KISLIUK COVERAGE LAW FOR PRECURSOR-MEDIATED STICKING

1. Statement

A terrace consists of equivalent adsorption sites, each of which holds at most one chemisorbed molecule. The coverage θ is the fraction of sites that are filled, so θ = 1 means saturation. The sticking probability S(θ) is the probability that an incident molecule ends up chemisorbed.

Before it chemisorbs, the molecule is a precursor: it is weakly bound and can hop from site to site. The precursor is called intrinsic above an empty site and extrinsic above a filled one. A visit is one stay above one site, and it ends in chemisorption, desorption or a hop. A hop that lands on its starting site begins a new visit.

The premises are the following.

P1. An incident molecule is trapped as a precursor with probability α > 0, the same above empty and filled sites. Otherwise it is reflected.

P2. A visit to an empty site ends in chemisorption with probability p_a > 0, in desorption with probability p_d, and in a hop with probability p_m = 1 − p, where p = p_a + p_d. A molecule chemisorbs without dissociating and fills one site.

P3. A visit to a filled site ends in desorption with probability q_d > 0 and in a hop with probability q_m = 1 − q_d.

P4. These probabilities do not depend on the coverage, on the neighbouring sites or on earlier visits. Precursors do not interact, and the coverage is constant during the walk of one precursor.

P5. Each visit, the first included, finds a filled site with probability θ, whatever the earlier visits found.

Kisliuk law. Under P1 to P5,

S(θ)/S₀ = (1 − θ)/(1 − θ + Kθ),   (1)

where the initial sticking probability S₀ = S(0) and the Kisliuk parameter K are

S₀ = α p_a/(p_a + p_d),   K = q_d/(p_a + p_d).   (2)

Four further results are proved below. In the finite models among them P1 to P4 hold, the chemisorbed molecules stay in place, and an incident molecule arrives at every site with equal probability.

(A) Smallest model. Take two sites, one empty and one filled, and let each hop land on either site with probability 1/2. Then

S(1/2)/S₀ = 1/(1 + K),   (3)

which is the law (1) at θ = 1/2.

(B) N sites. Take N ≥ 2 sites of which n are filled, so that θ = n/N. Let a hop return to its starting site with probability h and otherwise reach any one of the other sites with equal probability. Then (1) holds with K replaced by

K_c = K (p + c p_m)/(q_d + c q_m),   c = N(1 − h)/(N − 1).   (4)

For h = 1/N this is the law (1) with the K of (2).

(C) Random occupation does not replace P5. Take an ensemble of isolated pairs of sites with the hop rule of (A), each site being filled independently with probability θ. The ensemble average of the sticking probability is

⟨S⟩/S₀ = (1 − θ)[1 + θ(1 − K)/(1 + K)],   (5)

which differs from (1) at every 0 < θ < 1 unless K = 1.

(D) Uptake. Let a constant flux J strike an initially empty terrace with ρ sites per unit area. If P1 to P5 hold at each coverage, chemisorbed molecules do not leave, and θ is treated as continuous, the coverage θ is reached at the time

t = τ[(1 − K)θ − K ln(1 − θ)],   τ = ρ/(J S₀).   (6)

2. Proof of the general law

By P5 a visit finds an empty site with probability 1 − θ and a filled site with probability θ. It therefore ends in chemisorption with probability (1 − θ)p_a. It ends the walk, by chemisorption or by desorption, with probability

w = (1 − θ)p + θ q_d,   (7)

and it ends in a hop with probability (1 − θ)p_m + θ q_m = 1 − w. Since p and q_d are positive, 0 < w ≤ 1.

By P4 and P5 these probabilities are the same at every visit, whatever came before. A trapped molecule chemisorbs at visit k + 1 if it first makes k hops and then chemisorbs, which has the probability (1 − w)ᵏ(1 − θ)p_a. These events exclude one another for different k. Summing the geometric series over k = 0, 1, 2, … and multiplying by the trapping probability gives

S(θ) = α(1 − θ)p_a Σₖ (1 − w)ᵏ = α(1 − θ)p_a/[(1 − θ)p + θ q_d].   (8)

At θ = 0 this is S₀ = α p_a/p. Dividing (8) by S₀, and then dividing numerator and denominator by p, gives (1) with K = q_d/p.

The parameter K is thus the probability that a visit to a filled site ends the walk, divided by the probability that a visit to an empty site ends it. The trapping probability cancels from the ratio (1). The walk consists of k visits with probability w(1 − w)ᵏ⁻¹, so a trapped molecule makes 1/w visits on average.

Either of two conditions is sufficient for P5. In the first, the sites are filled independently with probability θ, and the path is chosen without regard to the occupation and never returns to a site; each visit then samples a new independent site. In the second, every arrival and every hop lands on a site drawn with equal probability from all sites; the arrangement of the filled sites then plays no part. The second condition can be met with a finite number of sites.

3. The two-site model

Equations for a finite set of sites

Let z_i be the probability that a precursor beginning a visit to site i chemisorbs in the end. Let b_i be the probability of chemisorption during that visit: b_i = p_a for an empty site and b_i = 0 for a filled one. Let Q_ij be the probability that the visit ends in a hop to site j. The molecule either chemisorbs at once or hops and starts afresh, so z_i = b_i + Σ_j Q_ij z_j.

Each row of the matrix Q sums to p_m or q_m, and both are less than 1. The series of powers of Q therefore converges, and with I the unit matrix the equations have the unique solution

z = G b,   G = (I − Q)⁻¹ = I + Q + Q² + …,   S = (α/N) Σ_i z_i.   (9)

The element ij of Qᵏ is the probability of being above site j after k hops from site i. Hence G_ij is the mean number of visits to j in a walk that starts at i, the starting visit included. Equation (9) makes no use of P5.

Solution

A single site has θ = 0 or θ = 1, and at these coverages (1) does not contain K. Two sites are therefore the fewest that can show the law. Let site 1 be empty and site 2 filled. With matrices written row by row, the hop rule of (A) gives

Q = [ [p_m/2, p_m/2], [q_m/2, q_m/2] ].

The determinant of I − Q is

(1 − p_m/2)(1 − q_m/2) − p_m q_m/4 = 1 − (p_m + q_m)/2 = (p + q_d)/2,

which equals the w of (7) at θ = 1/2. Inverting, and using p_m = 1 − p and q_m = 1 − q_d,

G = [ [1 + q_d, 1 − p], [1 − q_d, 1 + p] ]/(p + q_d).   (10)

Write u = z₁ for a start above the empty site and v = z₂ for a start above the filled one. Since b has the components p_a and 0,

u = p_a(1 + q_d)/(p + q_d),   v = p_a(1 − q_d)/(p + q_d).   (11)

Both starts are equally probable, so

S(1/2) = α(u + v)/2 = α p_a/(p + q_d).

With both sites empty, every visit is to an empty site and S = α p_a/p = S₀. The ratio of the two results is p/(p + q_d) = 1/(1 + K), which proves (3). With both sites filled, S = 0. The model thus agrees with (1) at each of its three coverages 0, 1/2 and 1.

Fates of a trapped molecule

Each column of (10) sums to 2/(p + q_d). Averaged over the two starts, a trapped molecule therefore pays 1/(p + q_d) visits to the empty site and the same number to the filled site. Multiplying by the probabilities per visit gives the probabilities of the three ways in which the walk can end:

chemisorption: p_a/(p + q_d),
desorption from the intrinsic state: p_d/(p + q_d),
desorption from the extrinsic state: q_d/(p + q_d).

They add up to 1. The third, divided by the sum of the first two, is K. In the two-site model K is therefore the odds that the walk ends above the filled site. By (11), the share of the chemisorbed molecules that were first trapped above the filled site is v/(u + v) = q_m/2.

4. The N-site model

Take 0 < n < N in model (B). Seen from an empty site, n of the other N − 1 sites are filled, so a hop lands on a filled site with probability (1 − h)n/(N − 1) = cθ. Seen from a filled site, N − n of the others are empty, so a hop lands on an empty site with probability c(1 − θ). Premise P5 holds when c = 1, that is, when h = 1/N. For any other c the kind of site visited next depends on the kind just left.

All empty sites are equivalent, and so are all filled sites. The N unknowns of (9) therefore take two values, u on the empty sites and v on the filled ones:

u = p_a + p_m[(1 − cθ)u + cθ v],
v = q_m[c(1 − θ)u + (1 − c(1 − θ))v].

Collecting terms,

(p + c p_m θ)u − c p_m θ v = p_a,
−c q_m(1 − θ)u + [q_d + c q_m(1 − θ)]v = 0.   (12)

In the determinant of this system the terms in c² cancel, leaving

D = p q_d + c[p q_m(1 − θ) + q_d p_m θ]
  = (1 − θ)p(q_d + c q_m) + θ q_d(p + c p_m).

Cramer's rule gives

u = p_a[q_d + c q_m(1 − θ)]/D,   v = p_a c q_m(1 − θ)/D.   (13)

The first visit is to an empty site with probability 1 − θ, so

S = α[(1 − θ)u + θ v] = α p_a(1 − θ)(q_d + c q_m)/D.

Divide by S₀ = α p_a/p, and then divide numerator and denominator by p(q_d + c q_m). The result is

S/S₀ = (1 − θ)/(1 − θ + K_c θ),

with K_c as in (4). This formula also gives the correct values 1 at n = 0 and 0 at n = N, which completes the proof of (B).

Comparison with the general law

Subtracting K from (4) gives

K_c − K = K(1 − c)(p − q_d)/(q_d + c q_m).   (14)

The model therefore has the parameter of (2) if and only if c = 1 or p = q_d. The second case is K = 1, in which both kinds of site end the walk with equal probability. Three hop rules illustrate (4).

For h = 1/N, c = 1 and K_c = K. The choice N = 2 returns (11). The choice N = 3 is the smallest with two intermediate coverages, and so the smallest in which one value of K has to account for two values of S:

S(1/3)/S₀ = 2/(2 + K),   S(2/3)/S₀ = (1/2)/(1/2 + K).

For h = 0 every hop leaves its starting site. Then c = N/(N − 1), and K_c takes the value

K_N = K (N − p)/(N − q_d),   (15)

which tends to K as N → ∞. For K < 1 one has p > q_d, so K_N < K and the sticking probability at intermediate coverage lies above (1).

For h = 1 the precursor stays where it was trapped. Then c = 0 and K_c = K p/q_d = 1, which gives the Langmuir law S/S₀ = 1 − θ.

A sticking curve of the form (1) therefore does not by itself imply P5, nor that its parameter equals q_d/p. Model (B) has that form for every h.

5. Random occupation with repeated visits

In the ensemble (C) a pair is empty with probability (1 − θ)², half filled with probability 2θ(1 − θ), and full with probability θ². By Section 3 the corresponding values of S/S₀ are 1, 1/(1 + K) and 0. Hence

⟨S⟩/S₀ = (1 − θ)² + 2θ(1 − θ)/(1 + K),

which rearranges to (5). Denote the right side of (1) by f(θ). Over a common denominator the difference is

f(θ) − ⟨S⟩/S₀ = θ(1 − θ)(1 − K)[θ + K(1 − θ)]/[(1 + K)(1 − θ + Kθ)].   (16)

For 0 < θ < 1 every factor other than 1 − K is positive. The ensemble therefore sticks less than (1) predicts when K < 1 and more when K > 1. This proves (C).

The premise that is violated is P5. Suppose the first visit found a filled site and ended in a hop. With probability 1/2 the molecule returns to that site, and with probability 1/2 it reaches the other, which is filled with probability θ. The second visit thus finds a filled site with probability (1 + θ)/2, although the sites were filled independently with probability θ.

6. Shape of the curve and uptake

Differentiating (1) gives

f′(θ) = −K/(1 − θ + Kθ)²,   f″(θ) = 2(K − 1)K/(1 − θ + Kθ)³.

The sticking probability falls monotonically, with slope f′ = −K at θ = 0 and f′ = −1/K at θ = 1. It reaches S₀/2 at θ = 1/(1 + K). For K < 1 the curve is concave and lies above the Langmuir line 1 − θ, with which it shares its end points. For K > 1 it is convex and lies below that line. In the limit K → 0, S tends to S₀ at every θ < 1.

Under the premises of (D), molecules chemisorb at the rate J S per unit area, so ρ dθ/dt = J S₀ f(θ), or dt = τ dθ/f(θ). Since

1/f(θ) = 1 − K + K/(1 − θ),

integration from θ = 0 at t = 0 gives (6).

The finite model with h = 1/N has a discrete counterpart of (6). With j sites filled, each incident molecule sticks with probability S(j/N), so on average 1/S(j/N) molecules must arrive to fill one more site. Summing from j = 0 to n − 1, the mean number of incident molecules needed to fill n sites is

M = [(1 − K)n + KN(H(N) − H(N − n))]/S₀,   (17)

where H(N) = 1 + 1/2 + … + 1/N and H(0) = 0. Filling both sites of the two-site model takes M = (2 + K)/S₀ molecules. As N → ∞ at fixed θ = n/N < 1, the difference H(N) − H(N − n) tends to −ln(1 − θ). The number of incident molecules per site, M/N, then tends to the value Jt/ρ given by (6).

7. Numerical example

The model system is a process gas on a terrace of a contact metal, of the kind of CO on Ni(100). Its surface parameters are assumed, and the results are those of the model. Assume α = 0.8, p_a = 0.3, p_d = 0.1 and q_d = 0.08. Then p = 0.400, p_m = 0.600 and q_m = 0.920, and (2) gives

S₀ = 0.600,   K = 0.200.

Two sites

The matrix (10) of mean visit numbers is

G = [ [2.25, 1.25], [1.92, 2.92] ].

A precursor that starts above the empty site chemisorbs with probability u = 0.675, and one that starts above the filled site with probability v = 0.575. A trapped molecule makes 4.17 visits on average. It chemisorbs with probability 0.625, desorbs from the intrinsic state with probability 0.208, and desorbs from the extrinsic state with probability 0.167. Of the molecules that chemisorb, 46 % were first trapped above the filled site.

The sticking probability is S(1/2) = α(u + v)/2 = 0.500, so S(1/2)/S₀ = 0.833. The general law gives 1/(1 + K) = 0.833. Filling both sites of an empty pair takes 3.67 incident molecules on average.

Comparison of the models

The table lists S/S₀. The columns h = 1/N and h = 0 come from inverting I − Q in (9), with N = 2 for θ = 1/2 and N = 3 for the other two rows. The column for random pairs is (5).

θ | law (1) | h = 1/N | h = 0 | random pairs | Langmuir
1/3 | 0.9091 | 0.9091 | 0.9182 | 0.8148 | 2/3
1/2 | 0.8333 | 0.8333 | 0.8571 | 0.6667 | 1/2
2/3 | 0.7143 | 0.7143 | 0.7374 | 0.4815 | 1/3

The models with h = 1/N satisfy P5 and reproduce the law. Those with h = 0 follow the same form with the parameters K₂ = 0.167 and K₃ = 0.178 of (15). Both are smaller than K, and at θ = 1/2 the sticking probability exceeds the law by 2.9 %. The random pairs lie below the law, as (16) requires for K < 1, by 20 % at θ = 1/2.

The law (1) bows far above the Langmuir line and falls steeply only near saturation, as the plot of S/S₀ against θ for K = 0.200 shows. The points are the two-site and three-site models of the table, with p = 0.400 and q_d = 0.08: those with h = 1/N lie on the curve (1), and those with h = 0 slightly above it. The curve (5) for random pairs has the same end points, but runs between the law and the Langmuir line at every intermediate coverage.

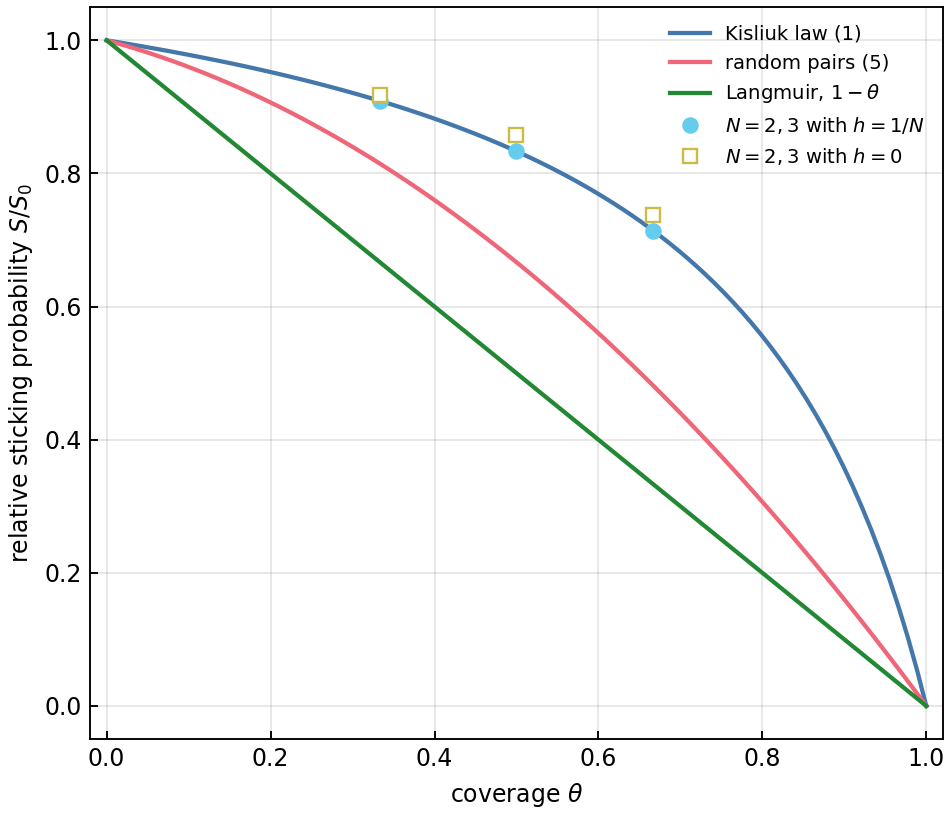

Uptake on a terrace

Expose a terrace that obeys P1 to P5 to an ideal gas of molecular mass m = 28 amu at pressure P = 10⁻⁵ Pa and temperature T = 300 K. For a Maxwell velocity distribution the Hertz–Knudsen formula, with k_B the Boltzmann constant, gives the flux

J = P/√(2π m k_B T) = 2.87 × 10¹³ cm⁻² s⁻¹.

With an assumed site density ρ = 10¹⁵ cm⁻², the time scale in (6) is τ = 58.0 s. The next table gives the sticking probability (8), the mean number of visits 1/w and the time (6). Its last column is the time −τ ln(1 − θ) for the Langmuir law with the same S₀.

θ | S | visits | t (s) | Langmuir t (s)
0.5 | 0.500 | 4.17 | 31.2 | 40.2
0.9 | 0.214 | 8.93 | 68.4 | 133
0.99 | 0.0288 | 12.0 | 99.3 | 267

Because q_d < p in this model, the mean number of visits grows with coverage, from 1/p = 2.50 on the empty terrace to 1/q_d = 12.5 at saturation. By (8), S is the product of α, this number of visits, and the chemisorption probability (1 − θ)p_a per visit. The longer walk offsets part of the loss of empty sites, so that S stays above S₀/2 up to θ = 0.833, whereas the Langmuir law reaches S₀/2 at θ = 1/2.